# Two-frequency capacitance of a Ge Schottky diode: predicting the response to a change

## Circuit and conventions

We represent a reverse-biased Schottky junction by a capacitance $C$ in parallel with a leakage conductance $G$. This pair is in series with a resistance $R_s$. The premises are:

- The test signal is small enough for the response to be linear.
- $C$, $G$ and $R_s$ are positive and independent of frequency.
- Readings at different frequencies are taken at the same bias and temperature.
- No other element lies between the meter terminals. Change 5 below lifts this premise.

Signals vary as $e^{j\omega t}$, with $\omega = 2\pi f$ and $j^2=-1$. The impedance of the diode is

$$
Z = R_s + \frac{1}{G+j\omega C} = R_s + \frac{G-j\omega C}{G^2+\omega^2C^2}. \tag{1}
$$

The meter reports $Z$ as a parallel capacitance $C_p$ and a dissipation factor $D$, defined by

$$
\frac{1}{Z} = \omega C_p\,(D+j). \tag{2}
$$

Three dimensionless groups measure the parasitic elements:

$$
g=\frac{G}{\omega C},\qquad b=\omega R_sC,\qquad \rho=R_sG=gb .
$$

The leakage group $g$ falls with frequency, the resistance group $b$ rises with frequency, and $\rho$ does not depend on it. In these terms Eq. (1) becomes $1/Z=\omega C\,(g+j)/(1+\rho+jb)$. Multiplying numerator and denominator by $1+\rho-jb$ and comparing with Eq. (2) gives the two readings:

$$
C_p=\frac{C}{(1+\rho)^2+b^2},\qquad D=g\,(1+\rho)+b . \tag{3}
$$

The denominator exceeds 1, so $C_p$ is smaller than $C$ at every frequency.

## Eliminating the resistance and the leakage

**The series resistance goes first.** Inverting Eq. (2) gives

$$
Z=\frac{D-j}{\omega S},\qquad S\equiv C_p\,(1+D^2).
$$

We call $S$ the series capacitance, because $\operatorname{Im}Z=-1/(\omega S)$. The resistance $R_s$ is absent from the imaginary part of Eq. (1). Equating the two imaginary parts gives

$$
S=C+\frac{G^2}{\omega^2C}=C\,(1+g^2). \tag{4}
$$

A reading at a single frequency therefore brackets the junction capacitance: $C_p<C<S$.

**The leakage goes second.** Multiplying Eq. (4) by $\omega^2$ gives

$$
x\equiv\omega^2S=\omega^2C+\frac{G^2}{C}. \tag{5}
$$

As a function of $\omega^2$, the quantity $x$ is a straight line with slope $C$ and intercept $G^2/C$. Two frequencies $f_1<f_2$ fix this line. We write $C_k$ and $D_k$ for the readings $C_p$ and $D$ at $f_k$, and attach the same index to $\omega$, $g$, $b$, $S$ and $x$. The slope is $(x_1-x_2)/(\omega_1^2-\omega_2^2)$, and the factors of $2\pi$ cancel:

$$
\boxed{\;\hat C=\frac{f_1^2\,C_1(1+D_1^2)-f_2^2\,C_2(1+D_2^2)}{f_1^2-f_2^2}\;} \tag{6}
$$

A hat marks a value extracted from readings. Under the four premises $\hat C=C$, whatever the sizes of $g$ and $b$.

The intercept of the line gives the leakage, and the real part of Eq. (1) then gives the resistance:

$$
\hat G=\sqrt{\hat C\,(x_1-\omega_1^2\hat C)},\qquad
\hat R_k=\frac{D_k}{\omega_kS_k}-\frac{\hat G}{\hat G^2+\omega_k^2\hat C^2}. \tag{7}
$$

Four readings determine three unknowns, which leaves one check. If the premises hold and the readings are correct, $\hat R_1=\hat R_2$.

## The reference diode

The diode is a metal contact of area $A$ = 1 mm² on n-type Ge at 300 K. The static dielectric constant of Ge at this temperature is $\varepsilon_r$ = 16.2 (compiled value, Ioffe Institute), and $\varepsilon=\varepsilon_r\varepsilon_0$. Four parameters are assumed, so every result below belongs to this model diode:

| Assumed parameter | Value |
|---|---|
| Uniform, fully ionised donor density $N$ | 10¹⁶ cm⁻³ |
| Built-in potential $V_{bi}$ | 0.4 V |
| Leakage conductance $G$, independent of bias | 0.2 mS |
| Series resistance $R_s$, independent of bias | 200 Ω |

The reverse bias $V$ is counted positive and is the voltage across the junction itself. We use the depletion approximation, in which a layer of width $W$ holds the donor charge and no free carriers. With $q$ the elementary charge, Poisson's equation gives $V_{bi}+V=qNW^2/(2\varepsilon)$, and so

$$
C=\frac{\varepsilon A}{W},\qquad \frac{1}{C^2}=\frac{2\,(V_{bi}+V)}{q\varepsilon A^2N}. \tag{8}
$$

At the reference bias $V$ = 1 V the width is 501 nm and $C$ = 286.5 pF. The product $\rho$ is 0.040. Equations (3) and (4) give the reference readings:

| | $f_1$ = 200 kHz | $f_2$ = 1000 kHz |
|---|---|---|
| $g$ | 0.556 | 0.111 |
| $b$ | 0.0720 | 0.360 |
| $C_p$ (pF) | 263.6 | 236.5 |
| $D$ | 0.650 | 0.476 |
| $S$ (pF) | 374.9 | 290.0 |

The parallel capacitances are too low by 7.99% and 17.4%. The series capacitances are too high by 30.9% and 1.23%. Equation (6) returns $\hat C$ = 286.5 pF, and Eq. (7) returns $\hat G$ = 0.200 mS and a resistance of 200 Ω at both frequencies.

## The question

Start each time from the reference diode and make one change. Predict the sign and size of the effect on the readings and on $\hat C$, first by reasoning and then by calculation.

1. The series resistance is doubled.
2. The leakage conductance is doubled.
3. The reverse bias is raised to 3 V. What also happens to the donor density inferred from each kind of capacitance?
4. The upper frequency is lowered to 250 kHz. What happens if each $C_k$ carries an assumed relative error of up to $\eta$ = 0.5%, with the $D_k$ correct?
5. The leads add an assumed series inductance $L$ = 2 µH.

## Change 1: twice the series resistance

**Reasoning.** Extra resistance adds a real term to $Z$. The imaginary part stays fixed, so $S_1$, $S_2$ and $\hat C$ do not move.

Both $\rho$ and $b$ double while $g$ stays fixed, so by Eq. (3) both parallel capacitances fall. To estimate by how much, keep the larger of the two corrections $2\rho$ and $b^2$ in the reference denominator.

- At $f_1$, $2\rho$ = 0.080 exceeds $b_1^2$ = 0.0052. Dropping $b$ makes $C_1$ change by the factor $(1+\rho)^2/(1+2\rho)^2$, a fall of 7.3%.
- At $f_2$, $b_2^2$ = 0.13 is the larger. Dropping $\rho$ makes $C_2$ change by the factor $(1+b_2^2)/(1+4b_2^2)$, a fall of 26%.

Since $\rho=gb$, the dissipation factor can be written $D=g+b\,(1+g^2)$. Doubling $b$ raises it by the reference value of $b\,(1+g^2)$, which is 0.0942 at $f_1$ and 0.364 at $f_2$.

**Calculation.** With $R_s$ = 400 Ω, Eq. (3) gives $C_1$ = 241.3 pF and $C_2$ = 170.0 pF. The falls are 8.45% and 28.1%, each larger than its estimate. The dissipation factors become $D_1$ = 0.744 and $D_2$ = 0.840.

At $f_2$ the factor $1+D_2^2$ is multiplied by 1.391, and $C_2$ is divided by the same number. The same cancellation takes place at $f_1$, and Eq. (6) gives $\hat C$ = 286.5 pF, as before.

## Change 2: twice the leakage

**Reasoning.** Now $g$ and $\rho$ double while $b$ stays fixed. The two kinds of capacitance move in opposite directions.

- The denominator of $C_p$ grows by $2\rho+3\rho^2$ at both frequencies. To first order in $\rho$, and with $b$ dropped, both parallel capacitances fall by the fraction $2\rho$, or 8.0%.
- The excess $S-C=Cg^2$ becomes four times as large. Because $g^2\propto1/f^2$, the rise of $S_1$ in picofarads is 25 times that of $S_2$.

In Eq. (5) the intercept quadruples and the slope stays the same. Both points on the line move up by equal amounts, so $\hat C$ should not change.

**Calculation.** With $G$ = 0.40 mS, $C_1$ falls by 7.24% and $C_2$ by 6.54%. The fall is smaller at $f_2$ because the same increment is added to a larger denominator. The dissipation factors rise to $D_1$ = 1.27 and $D_2$ = 0.600.

The series capacitances rise by 265 pF at $f_1$ and 10.6 pF at $f_2$. Taking $S_2$ as the junction capacitance would now overstate it by 4.94%. Equation (6) gives $\hat C$ = 286.5 pF, again unchanged.

Changes 1 and 2 both lower $C_p$ and raise $D$, so these signs do not tell them apart. The series capacitance does: it rises with the leakage and ignores the resistance.

Compared with the junction capacitance $C$ = 286.5 pF, $S$ is too high and $C_p$ too low for the reference diode and after either change, as the figure shows from $f_1$ = 200 kHz to $f_2$ = 1000 kHz at the fixed bias $V$ = 1 V. Doubling $G$ raises $S$ most at low frequency and lowers $C_p$ by nearly the same fraction throughout, whereas doubling $R_s$ leaves $S$ unchanged and lowers $C_p$ most at high frequency. In all three cases Eq. (6) returns the horizontal line $\hat C=C$.

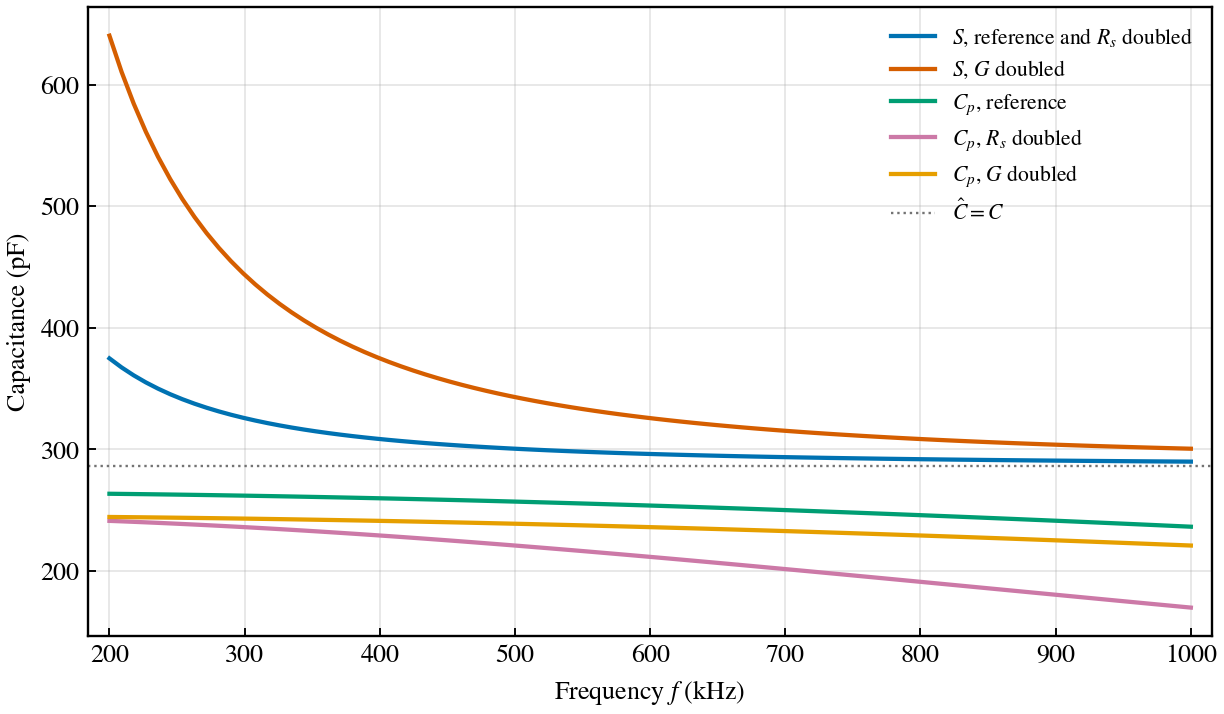

## Change 3: a larger reverse bias

**Reasoning.** This change alters the junction capacitance itself, so $\hat C$ must follow. A prime denotes a value after the change. By Eq. (8), $C$ is multiplied by

$$
s=\sqrt{\frac{V_{bi}+V}{V_{bi}+V'}},
$$

which is 0.642, a fall of 35.8%. The group $b$ is multiplied by $s$, the group $g$ is divided by $s$, and $\rho$ stays fixed. The resistance error therefore shrinks while the leakage error grows.

The denominator of $C_p$ decreases, so $C_2$ falls by a smaller fraction than $C$ does. Dropping $\rho$ gives the factor $s\,(1+b_2^2)/(1+s^2b_2^2)$, a fall of 31%.

For the series capacitance, subtracting Eq. (4) at the two biases gives

$$
S'-S=(C'-C)\,(1-gg').
$$

At $f_1$ the leakage group grows from 0.556 to 0.866. The change of $S_1$ should thus be 52% of the change of $C$.

**Calculation.** At 3 V, Eqs. (3) and (6) give $\hat C$ = 183.8 pF, a fall of 103 pF or 35.8%. The reading $C_2$ falls by 31.5%, and $S_1$ falls by 53.3 pF.

**Effect on the inferred donor density.** For any capacitance $X$ used in place of $C$, the slope of Eq. (8) defines an apparent density

$$
N_X=\frac{2}{q\varepsilon A^2\;d(X^{-2})/dV}.
$$

Put $u=1/C^2$. The chain rule gives $N/N_X=d(X^{-2})/du$. Equations (3) and (4) give

$$
\frac{1}{C_p^2}=(1+\rho)^4u+2(1+\rho)^2\omega^2R_s^2+\frac{\omega^4R_s^4}{u},\qquad
\frac{1}{S^2}=\frac{u}{(1+G^2u/\omega^2)^2}.
$$

Differentiating at fixed $G$ and $R_s$ yields

$$
\frac{N_{C_p}}{N}=\frac{1}{(1+\rho)^4-b^4},\qquad
\frac{N_S}{N}=\frac{(1+g^2)^3}{1-g^2}. \tag{9}
$$

A larger bias reduces $b$, which lowers the density inferred from $C_p$ towards $N/(1+\rho)^4$. It increases $g$, which raises the density inferred from $S$ as long as $g<1$. The values of $N_X/N$ are:

| Capacitance used | At 1 V | At 3 V |
|---|---|---|
| $C_2$ | 0.867 | 0.857 |
| $S_1$ | 3.24 | 21.4 |
| $S_2$ | 1.05 | 1.13 |
| $\hat C$ | 1 | 1 |

With either series capacitance, the uniformly doped model diode appears to have a donor density that rises with depth. The ratio $N_S/N$ diverges at $g=1$, where $dS/dC=1-g^2$ vanishes and $S$ passes through a minimum. Since $g^2\propto V_{bi}+V$, this happens for $f_1$ at a bias of 4.14 V. Beyond that bias $S_1$ rises while the junction capacitance continues to fall.

Equation (6) corrects the capacitance and leaves the voltage axis as it is. With a reverse current $I$, the terminal voltage is $V_t=V+IR_s$. A conductance that is independent of frequency equals $dI/dV$, so $dV_t/dV=1+\rho$. Differentiating with respect to $V_t$ in place of $V$ multiplies every entry of the table by $1+\rho$. The density from $\hat C$ is then too high by 4.0%, and dividing it by $1+\hat R_k\hat G$ restores $N$.

## Change 4: frequencies closer together

**Reasoning.** Lowering $f_2$ reduces $b_2$ and increases $g_2$, so both $C_2$ and $S_2$ rise. The second point slides along the line of Eq. (5), and correct readings give the same $\hat C$.

The sensitivity to errors does change, because the slope is now taken over a shorter interval. With $r=f_2/f_1$, Eq. (6) reads

$$
\hat C=\frac{r^2S_2-S_1}{r^2-1}.
$$

The weight of $S_2$ is positive and that of $S_1$ is negative. A reading of $C_2$ that is too high raises $\hat C$, whereas a reading of $C_1$ that is too high lowers it. The magnitudes of the two weights add up to $(r^2+1)/(r^2-1)$. This sum estimates the error amplification, and it grows from 1.08 to 4.56 as $r$ goes from 5 to 1.25.

**Calculation.** With correct readings, $C_2$ rises to 262.9 pF and $S_2$ to 343.1 pF, while $\hat C$ stays at 286.5 pF.

Now let each $C_k$, and with it $S_k$, be multiplied by $1+\delta_k$. Equation (4) and $r g_2=g_1$ give $S_1=C\,(1+g_1^2)$ and $r^2S_2=C\,(r^2+g_1^2)$. Hence

$$
\frac{\hat C-C}{C}=\frac{(r^2+g_1^2)\,\delta_2-(1+g_1^2)\,\delta_1}{r^2-1}. \tag{10}
$$

A common error $\delta_1=\delta_2$ passes into $\hat C$ without amplification. For $|\delta_k|\le\eta$ the largest error arises when $\delta_2=-\delta_1=\pm\eta$. Its magnitude is $K\eta$, with

$$
K=1+\frac{2\,(1+g_1^2)}{r^2-1}. \tag{11}
$$

The amplification $K$ grows from 1.11 to 5.65. The largest error of $\hat C$ grows from 0.555% to 2.83%. Both values of $K$ exceed the estimates by $2g_1^2/(r^2-1)$, because the reading errors also act on the leakage terms that Eq. (6) subtracts.

## Change 5: inductance in the leads

**Reasoning.** An inductance adds $j\omega L$ to $Z$. It enters the imaginary part, from which Eq. (6) is built, so it is not eliminated.

The inductive reactance cancels part of the capacitive reactance, and a smaller capacitive reactance reads as a larger capacitance. To first order in $L$, the series capacitance rises by the fraction $\omega^2LS$. This fraction is larger at $f_2$, and $S_2$ also carries the larger weight in $\hat C$. We therefore expect $\hat C$ to be too high by a fraction of about $\omega_2^2LC$, which is 2.3%.

**Calculation.** The new imaginary part is $-1/(\omega S')=\omega L-1/(\omega S)$. The real part $D/(\omega S)$ is unchanged. For $Lx<1$, where the reading remains capacitive, it follows that

$$
S'=\frac{S}{1-Lx},\qquad D'=\frac{D}{1-Lx},\qquad x'=\frac{x}{1-Lx}.
$$

The difference between the two points is

$$
x_2'-x_1'=\frac{x_2-x_1}{(1-Lx_1)(1-Lx_2)},
$$

and dividing by $\omega_2^2-\omega_1^2$ gives

$$
\hat C=\frac{C}{(1-Lx_1)(1-Lx_2)}. \tag{12}
$$

Here $Lx_1$ = 0.00118 and $Lx_2$ = 0.0229. The extracted capacitance is 293.6 pF, too high by 2.46%.

The check built into Eq. (7) detects this change. It returns $\hat R_1$ = 260 Ω and $\hat R_2$ = 204 Ω. Because these differ, no circuit of the form of Eq. (1) reproduces all four readings.

## The five responses side by side

The table lists readings free of meter error, with capacitances in pF.

| Case | $C_1$ | $D_1$ | $C_2$ | $D_2$ | $\hat C$ | True $C$ |
|---|---|---|---|---|---|---|
| Reference | 263.6 | 0.650 | 236.5 | 0.476 | 286.5 | 286.5 |
| 1. $R_s$ doubled | 241.3 | 0.744 | 170.0 | 0.840 | 286.5 | 286.5 |
| 2. $G$ doubled | 244.5 | 1.27 | 221.1 | 0.600 | 286.5 | 286.5 |
| 3. Bias raised | 169.6 | 0.947 | 162.0 | 0.411 | 183.8 | 183.8 |
| 4. $f_2$ lowered | 263.6 | 0.650 | 262.9 | 0.552 | 286.5 | 286.5 |
| 5. $L$ added | 263.7 | 0.651 | 240.0 | 0.487 | 293.6 | 286.5 |

## Choosing the upper frequency

Changes 4 and 5 pull $f_2$ in opposite directions. Raising it reduces the amplification of reading errors and increases the inductance error. To first order in $\eta$ and $L$, Eqs. (11) and (12) give the largest combined relative error as $E=K\eta+L\,(x_1+x_2)$.

Put $y=r^2-1$ and hold $f_1$ fixed. Equation (5) gives $x_2=x_1+\omega_1^2Cy$, so

$$
E=\eta+2Lx_1+\frac{2\eta\,(1+g_1^2)}{y}+L\omega_1^2C\,y .
$$

Setting $dE/dy=0$ locates the minimum at

$$
y=\sqrt{\frac{2\eta\,(1+g_1^2)}{L\omega_1^2C}},\qquad f_2=f_1\sqrt{1+y}.
$$

For the model diode with the assumed $\eta$ and $L$, the best upper frequency is 438 kHz. There $E$ is 1.43%, compared with 2.96% at 1000 kHz and 3.11% at 250 kHz.